# Finite oxidation of TiN beneath plasma-grown ZrO₂: a one-site model

In plasma-enhanced atomic layer deposition of ZrO₂ on a TiN electrode, let the O species of each plasma pulse cross the film already grown and oxidise the electrode. If the film both slows and removes these species, the interfacial oxide tends to a finite thickness as the number of cycles grows. A model with a single unknown concentration gives this limit in closed form. With one choice of its two weights, its thin-cycle limit equals that of the diffusion equation for every interface rate constant.

## Premises and notation

1. Each cycle adds a thickness $g$ of ZrO₂. Plasma pulse $n=1,2,\dots$ lasts a time $t_p$ and acts through a film of thickness $d=ng$.
2. The pulse holds the O species at concentration $c_0$ at the free surface.
3. In the film the species have diffusivity $D$ and are lost at the first-order rate $1/\tau$. The decay length is $\lambda=\sqrt{D\tau}$.
4. The concentration is taken as stationary throughout each pulse, with $t_p\gg\tau$. Nothing is transported between pulses.
5. The electrode consumes the flux $J=kc_i$, where $c_i$ is the concentration at the interface and $k$ is the interface rate constant.
6. Each consumed particle adds one O atom to an oxide of O density $N_O$. This oxide adds no transport barrier and leaves $k$ unchanged.

Define

$$u=\frac{d}{\lambda},\qquad \varepsilon=\frac{g}{\lambda},\qquad b=\frac{k\lambda}{D},\qquad X_0=\frac{kc_0t_p}{N_O}.$$

Here $X_0$ is the oxide that one pulse would form on a bare electrode. With the transmission $f(u)=c_i/c_0$, the oxide thickness after $N$ cycles is

$$X_N=X_0\sum_{n=1}^{N}f(n\varepsilon). \tag{1}$$

## The one-site model

Represent the film by one site at the interface, with concentration $c_i$. The site is fed from the surface through a conductance $aD/d$. Loss takes place in a volume $wd$ per unit area. The weights $a$ and $w$ are positive numbers independent of $d$.

Supply balances loss plus reaction:

$$\frac{aD}{d}\,(c_0-c_i)=\frac{wd}{\tau}\,c_i+kc_i .$$

Solving for $c_i/c_0$ gives

$$f_1(u)=\frac{1}{1+bu/a+wu^2/a}=\frac{1}{1+2\beta v+v^2}, \tag{2}$$

where

$$v=u\sqrt{w/a},\qquad \beta=\frac{b}{2\sqrt{aw}}.$$

The quadratic term is the product of a resistance and a loss volume, each proportional to $d$. It makes the terms of (1) fall as $1/n^2$, so the sum converges. If the loss is removed by setting $w=0$, the terms fall as $1/n$ and the sum diverges. A growing diffusion barrier without loss therefore does not bound the oxide.

### Sum over all cycles

For $\beta>1$ the denominator in (2) factorises as $(v+r_+)(v+r_-)$, with $r_\pm=\beta\pm\sqrt{\beta^2-1}$ and $r_+r_-=1$. Hence

$$f_1=\frac{1}{r_+-r_-}\left(\frac{1}{v+r_-}-\frac{1}{v+r_+}\right). \tag{3}$$

Each cycle advances $v$ by $\delta=\varepsilon\sqrt{w/a}$. The series for the digamma function $\psi$ then gives

$$X_\infty=X_0\,\frac{\psi(1+r_+/\delta)-\psi(1+r_-/\delta)}{\delta\,(r_+-r_-)}. \tag{4}$$

For $\beta<1$ the same formula holds with complex conjugate $r_\pm$, and $\beta=1$ follows as a limit.

### Thin cycles

Let $f$ decrease from $f(0)=1$ and have the finite integral $I=\int_0^\infty f\,du$. Each term of (1) lies between the averages of $f$ over the preceding and the following step, so

$$\frac{X_0I}{\varepsilon}-X_0<X_\infty<\frac{X_0I}{\varepsilon}. \tag{5}$$

We call $X=X_0I/\varepsilon$ the thin-cycle limit. It exceeds the sum by less than the fraction $\varepsilon/I$ of itself, so "thin" means $\varepsilon\ll I$.

The integral needed for (2) is

$$F(\beta)=\int_0^\infty\frac{dv}{1+2\beta v+v^2}=\begin{cases}\dfrac{\arccos\beta}{\sqrt{1-\beta^2}}, & \beta<1,\\[2ex] 1, & \beta=1,\\[1ex] \dfrac{\operatorname{arccosh}\beta}{\sqrt{\beta^2-1}}, & \beta>1.\end{cases} \tag{6}$$

The first branch follows by completing the square. The last follows from (3), because $\ln(r_+/r_-)=2\operatorname{arccosh}\beta$. The integrand shows that $F$ decreases strictly from $F(0)=\pi/2$. The one-site result is

$$X_{\text{site}}=\frac{kc_0t_p\lambda}{gN_O}\,\sqrt{\frac{a}{w}}\;F\!\left(\frac{b}{2\sqrt{aw}}\right). \tag{7}$$

## The general statement

Now resolve the depth $x$ below the free surface. The premises give $c''=c/\lambda^2$, with $c(0)=c_0$ and $-Dc'(d)=kc(d)$. The solution that meets the interface condition is

$$c(x)=c_i\left[\cosh\frac{d-x}{\lambda}+b\sinh\frac{d-x}{\lambda}\right],$$

and the surface condition fixes the transmission:

$$f(u)=\frac{1}{\cosh u+b\sinh u}. \tag{8}$$

The substitution $v=\tanh(u/2)$ turns its integral into

$$I=2\int_0^1\frac{dv}{1+2bv+v^2}.$$

The map $v\to1/v$ shows that the integral from $0$ to $1$ equals the integral from $1$ to $\infty$. Thus $I=F(b)$, and many thin cycles give

$$X=\frac{kc_0t_p\lambda}{gN_O}\,F(b). \tag{9}$$

This holds under premises 1–6 for $g\ll\lambda F(b)$ and a final film thickness $d\gg\lambda$.

For $b\to0$, the thickness approaches $\pi kc_0t_p\lambda/(2gN_O)$, which is linear in $k$. For $b\gg1$, $F\simeq\ln(2b)/b$ and $X\simeq Dc_0t_p\ln(2b)/(gN_O)$, which is logarithmic in $k$.

## Comparing the two

**Matching the final thickness.** Require (7) to equal (9) for all $b$. The limit $b\to0$ forces $a=w$. Since $F$ is strictly decreasing, its arguments must then agree, which gives

$$a=w=\tfrac12 .$$

With these weights the single site reproduces (9) on both branches of $F$. We call this the *matched site*.

The two models approach their common limit differently. In units of $X_0/\varepsilon$, the oxide still to form at large $u$ is the tail of the integral of $f$. This tail is asymptotically $1/u$ for the matched site and $2e^{-u}/(1+b)$ for the continuous film.

**Matching the early cycles.** The denominator of (8) expands as $1+bu+u^2/2+\dots$, and (2) reproduces these terms for $a=1$, $w=\tfrac12$. We call this the *early-cycle site*. All omitted terms are positive, so it gives more oxide than the continuous film.

Its thin-cycle limit exceeds (9) by the factor $\sqrt2\,F(b/\sqrt2)/F(b)$, which tends to $\sqrt2$ as $b\to0$ and to $2$ as $b\to\infty$. The two matchings need different values of $a$, so no single pair of weights achieves both.

## Numbers

All parameters below are assumed. The results belong to the model stack and are not measured properties of TiN or ZrO₂.

| Parameter | Assumed value |
|---|---|
| Growth per cycle $g$ | 0.1 nm |
| Pulse length $t_p$ | 5 s |
| Surface concentration $c_0$ | 10¹⁹ cm⁻³ |
| Diffusivity $D$ | 10⁻¹² cm²/s |
| Decay length $\lambda$ | 2 nm |
| Rate constant $k$ | 100 nm/s |
| O density $N_O$ | 5 × 10²² cm⁻³ |

These give $\tau$ = 0.0400 s, less than a hundredth of the pulse length. The other derived quantities are $b$ = 2, $\varepsilon$ = 0.0500, $F(b)$ = 0.760 and $X_0$ = 0.100 nm.

The next table lists the oxide thickness in nm. Finite $N$ uses (1). The row $N\to\infty$ uses (4) for the sites and the numerically converged sum for the continuous film.

| Cycles $N$ | Matched site | Early-cycle site | Continuous film |
|---|---|---|---|
| 10 | 0.502 | 0.654 | 0.650 |
| 50 | 1.007 | 1.529 | 1.365 |
| 200 | 1.305 | 2.110 | 1.471 |
| $\infty$ | 1.472 | 2.444 | 1.472 |
| Thin-cycle limit, (7) or (9) | 1.521 | 2.493 | 1.521 |

The matched site lags behind the continuous film at each finite $N$ listed, and the two share the thin-cycle limit of 1.52 nm. The early-cycle site agrees with the continuous film to within one percent in the first row, but its thin-cycle limit is larger by a factor of 1.64. For the continuous film, (9) lies 0.049 nm above the full sum, inside the bound $X_0$ set by (5).

The continuous film follows the early-cycle site for about the first 10 cycles, then bends away and levels off at 1.47 nm, just below the thin-cycle limit (9). The figure shows $X_N$ against $N$ for $b$ = 2, $\varepsilon$ = 0.0500 and $X_0$ = 0.100 nm, with the film's sum (1) drawn as the integral of $f(n\varepsilon)$ from $n=\tfrac12$ to $N+\tfrac12$, times $X_0$. The matched site climbs to nearly the same plateau much more slowly, because its tail falls as $1/u$ rather than exponentially.

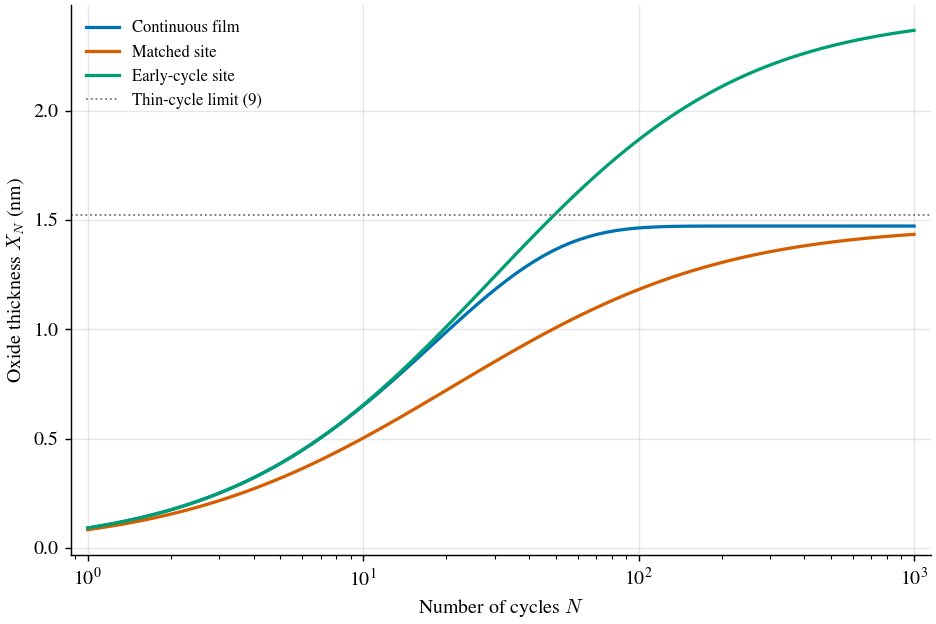

Dividing $k$ by ten gives $b$ = 0.200, on the arccos branch, where $F$ = 1.40. The matched site and the continuous film then both give a thin-cycle limit of 0.280 nm. The oxide shrinks by a factor of 5.44, less than ten, because a slower interface reaction leaves a higher concentration $c_i$ in both (2) and (8).